# The $G_0W_0$ gap of a two-electron double quantum dot in silicon

## Problem

Two electrons occupy two identical quantum dots in silicon. The model keeps one spin-degenerate orbital per dot, a tunnel coupling $t>0$ and an on-site repulsion $U$. It has no interaction between the dots, the orbital energy is zero, and the temperature is zero. Its Hamiltonian is that of the half-filled Hubbard dimer,

$$
H=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+\frac U2\sum_{i,\sigma,\sigma'}c^\dagger_{i\sigma}c^\dagger_{i\sigma'}c_{i\sigma'}c_{i\sigma}.
$$

The terms with $\sigma=\sigma'$ vanish as operators, so the interaction equals $U\sum_i n_{i\uparrow}n_{i\downarrow}$. In the diagrams we use the spin-independent form written above, $v_{ij}=U\delta_{ij}$ for every pair of spins.

The data are as follows.

- Each orbital has the two-dimensional density $n(r)=e^{-r^2/\ell^2}/(\pi\ell^2)$, with an assumed radius $\ell$ = 10 nm.
- The surrounding medium is uniform. For its dielectric constant the model takes the static value of silicon, $\varepsilon_r$ = 11.7 (compiled value at room temperature, Ioffe Institute).
- The assumed tunnel coupling is $t$ = 1 meV. A rising barrier then lowers it to the assumed values 0.1, 0.01 and 0.001 meV at fixed $U$.

All numerical results belong to this model. With $E_N$ the ground-state energy of $N$ electrons, the charge gap is $E_g=E_3+E_1-2E_2$. It is the distance between the lowest addition pole and the highest removal pole of the Green's function.

1. Compute $U$.
2. Find the exact gap of the model and the weight of its highest removal pole.
3. Find the same quantities in $G_0W_0$ from a restricted Hartree–Fock (RHF) start, keeping the full frequency dependence of the self-energy.
4. Compare the gaps at weak coupling and in the dissociation limit $t\to0$.

We set $\hbar=1$, so frequencies are energies. Green's functions are time-ordered, and $\eta\to0^+$.

## Solution

### 1. On-site repulsion

The separation $\rho$ of two electrons in the same orbital has the distribution $e^{-\rho^2/2\ell^2}/(2\pi\ell^2)$, the convolution of two densities $n$. With $K=e^2/(4\pi\varepsilon_0\varepsilon_r)$,

$$
U=\int_0^\infty \frac{K}{\rho}\,\frac{e^{-\rho^2/2\ell^2}}{2\pi\ell^2}\,2\pi\rho\,d\rho=\sqrt{\frac\pi2}\,\frac K\ell .
$$

Here $K$ = 123 meV nm, which gives $U$ = **15.4 meV** and $U/t$ = 15.4 at the first tunnel coupling.

### 2. Exact gap

The bonding and antibonding orbitals are $b=(1,1)/\sqrt2$ and $a=(1,-1)/\sqrt2$, with one-electron energies $-t$ and $+t$. Hence $E_1=-t$. Three electrons fill one dot doubly and leave one hole to hop, so $E_3=U-t$.

For two electrons, the singlets $|b{\uparrow}\,b{\downarrow}\rangle$ and $|a{\uparrow}\,a{\downarrow}\rangle$ form the block

$$
\begin{pmatrix}U/2-2t & U/2\\ U/2 & U/2+2t\end{pmatrix}.
$$

Its lower eigenvalue is $(U-C)/2$, with $C=\sqrt{U^2+16t^2}$. This is negative, while the triplet lies at $0$ and the odd singlet at $U$, so it is $E_2$. The gap is

$$
E_g^{\rm ex}=\sqrt{U^2+16t^2}-2t .
$$

Removing an electron of given spin from $b$ leads to the one-electron ground state. The weight of this pole is the probability of $|b{\uparrow}\,b{\downarrow}\rangle$ in the lower eigenvector,

$$
Z^{\rm ex}=\frac12\left(1+\frac{4t}{C}\right).
$$

At $t$ = 1 meV we find $C$ = 15.9 meV, $E_g^{\rm ex}$ = **13.9 meV** and $Z^{\rm ex}$ = 0.626.

### 3. The $G_0W_0$ solution

**Starting point.** RHF puts both electrons in $b$, giving half an electron of each spin on each dot. The Hartree potential is $U$ and the exchange potential is $-U/2$. The levels are therefore $U/2\mp t$, and the RHF gap is $2t$. Measuring the frequency in $G$ and $\Sigma$ from the chemical potential $U/2$, we have

$$
G_{0,ij}(\omega)=\frac{b_ib_j}{\omega+t-i\eta}+\frac{a_ia_j}{\omega-t+i\eta}.
$$

**Polarisability.** The independent-particle bubble is

$$
P_{ij}(\omega)=-2i\int\frac{d\omega'}{2\pi}\,G_{0,ij}(\omega+\omega')\,G_{0,ji}(\omega'),
$$

where the factor 2 is the spin sum. Products with both poles in the same half-plane integrate to zero, which leaves the transition $b\to a$. Define the signs $s=(1,-1)$, so that $s_ib_i=a_i$, $s_ia_i=b_i$ and $a_ia_j=s_is_j/2$. Then

$$
P_{ij}(\omega)=\frac{s_is_j}{2}\left[\frac1{\omega-2t+i\eta}-\frac1{\omega+2t-i\eta}\right]=a_ia_j\,\frac{4t}{\omega^2-4t^2}.
$$

**Screened interaction.** In the random-phase approximation, $W=(1-UP)^{-1}U$. Since $P$ is proportional to the projector on $a$, the eigenvalue of $W$ along $b$ stays $U$. Along $a$, which describes charge transfer between the dots, it is

$$
W_-(\omega)=\frac{U}{1-4tU/(\omega^2-4t^2)}=U+\frac{4tU^2}{\omega^2-h^2},\qquad h=\sqrt{4t^2+4tU}.
$$

The energy $h$ is that of the screened charge-transfer excitation. In the site basis the correlation part $W^c=W-v$ becomes

$$
W^c_{ij}(\omega)=s_is_j\,g^2\left[\frac1{\omega-h+i\eta}-\frac1{\omega+h-i\eta}\right],\qquad g^2=\frac{U^2t}{h}.
$$

**Self-energy.** The bare part $v$ of $W$ reproduces the exchange potential, which $G_0$ already contains. The remainder is

$$
\Sigma^c_{ij}(\omega)=i\int\frac{d\omega'}{2\pi}\,G_{0,ij}(\omega+\omega')\,W^c_{ij}(\omega')
=g^2s_is_j\left[\frac{a_ia_j}{\omega-t-h+i\eta}+\frac{b_ib_j}{\omega+t+h-i\eta}\right].
$$

The contour integral has moved the empty level up by $h$ and the filled level down by $h$. The signs $s_is_j$ interchange $a$ and $b$, so $\Sigma^c$ is diagonal in these orbitals, with one pole of residue $g^2$ in each:

$$
\Sigma^c_b(\omega)=\frac{g^2}{\omega-t-h},\qquad \Sigma^c_a(\omega)=\frac{g^2}{\omega+t+h}.
$$

**Poles.** For the bonding orbital, the Dyson equation $G^{-1}=G_0^{-1}-\Sigma^c$ places the poles at the roots of

$$
(\omega+t)(\omega-t-h)=g^2,
$$

which are

$$
\omega=\frac{h\pm D}{2},\qquad D=\sqrt{(h+2t)^2+4g^2}.
$$

The lower root $\omega_b=(h-D)/2$ tends to $-t$ as $U\to0$ and is the quasiparticle; the upper root is a satellite. The antibonding poles follow from $\omega\to-\omega$. As $D>h$, the highest removal pole is $\omega_b$ and the lowest addition pole is $-\omega_b$. Their distance $D-h$ is

$$
\boxed{E_g^{GW}=\sqrt{(h+2t)^2+\frac{4U^2t}{h}}-h}
$$

for any $t>0$ and $U\ge0$, under the stated choices of start and interaction. The quasiparticle weight is

$$
Z^{GW}=\left[1-\frac{d\Sigma_b^c}{d\omega}\bigg|_{\omega_b}\right]^{-1}=\frac12\left(1+\frac{h+2t}{D}\right).
$$

**Numbers.** At $t$ = 1 meV we obtain $h$ = 8.11 meV, $g^2$ = 29.4 meV² and $D$ = 14.82 meV. Thus $E_g^{GW}$ = **6.71 meV**, which is 48 % of the exact gap. The weight $Z^{GW}$ = 0.841 exceeds the exact value 0.626.

### 4. The two limits

**Weak coupling.** For $U\ll t$, the leading values are $h=2t$ and $g^2=U^2/2$. Expanding both gaps gives

$$
E_g^{GW}=2t+\frac{U^2}{4t}+O(U^3/t^2),\qquad E_g^{\rm ex}=2t+\frac{U^2}{8t}+O(U^4/t^3).
$$

The $U^2$ term of $G_0W_0$ is twice too large. To locate the excess, note that at this order $\Sigma_b^c=(U^2/2)/(\omega-3t)$. Half of it comes from the bubble with the same spin as the propagating electron, although the same-spin terms of $H$ vanish. Keeping the opposite-spin bubble alone amounts to $g^2=U^2/4$ and $h=2t$. With these values $D-h=\sqrt{16t^2+U^2}-2t$, the exact gap. The factor 2 is therefore due to the same-spin bubble.

**Dissociation.** For $t\ll U$ the exact gap tends to $U$, the cost of moving an electron onto an occupied dot. In $G_0W_0$, $h\simeq2\sqrt{tU}$ and $g^2\simeq U^{3/2}t^{1/2}/2$. The term $4g^2$ then dominates $D^2$, and

$$
E_g^{GW}=\sqrt2\,U^{3/4}t^{1/4}-2\sqrt{tU}+O(U^{1/4}t^{3/4}).
$$

The $G_0W_0$ gap closes as $t^{1/4}$. The RHF transition energy $2t$ vanishes in this limit, so the static polarisability along $a$, equal to $-1/t$, diverges. The static interaction $W_-(0)=Ut/(t+U)$ is screened to zero, and both the pole energy $h$ and the residue $g^2$ vanish with it.

At $U$ = 15.4 meV the closed formulas give:

| $t$ (meV) | RHF gap (meV) | $E_g^{GW}$ (meV) | $E_g^{\rm ex}$ (meV) | $E_g^{GW}/E_g^{\rm ex}$ |
|---|---|---|---|---|
| 1 | 2 | 6.71 | 13.94 | 0.48 |
| 0.1 | 0.2 | 4.25 | 15.23 | 0.28 |
| 0.01 | 0.02 | 2.79 | 15.41 | 0.18 |
| 0.001 | 0.002 | 1.72 | 15.42 | 0.11 |

Since $G_0W_0$ overestimates the gap at weak coupling and underestimates it at dissociation, the two curves cross. Solving $E_g^{GW}=E_g^{\rm ex}$ numerically gives a crossing at $U/t$ = 1.46. All four rows lie at larger $U/t$, and down the table the exact gap rises towards $U$ while the $G_0W_0$ gap falls.

The plot below shows the exact, $G_0W_0$ and RHF gaps against $t$ on a logarithmic axis, at fixed $U$ = 15.4 meV. The exact and $G_0W_0$ curves lie close together around their crossing at $t$ = 10.6 meV. Towards dissociation the exact gap levels off at $U$, while the $G_0W_0$ gap keeps falling, though much more slowly than the RHF gap $2t$.

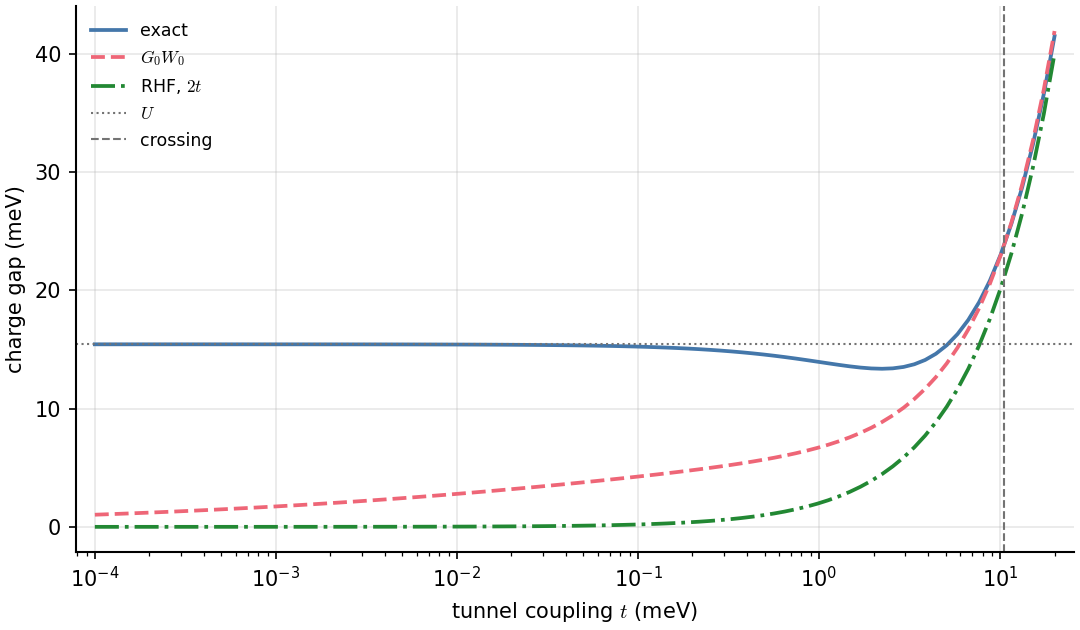

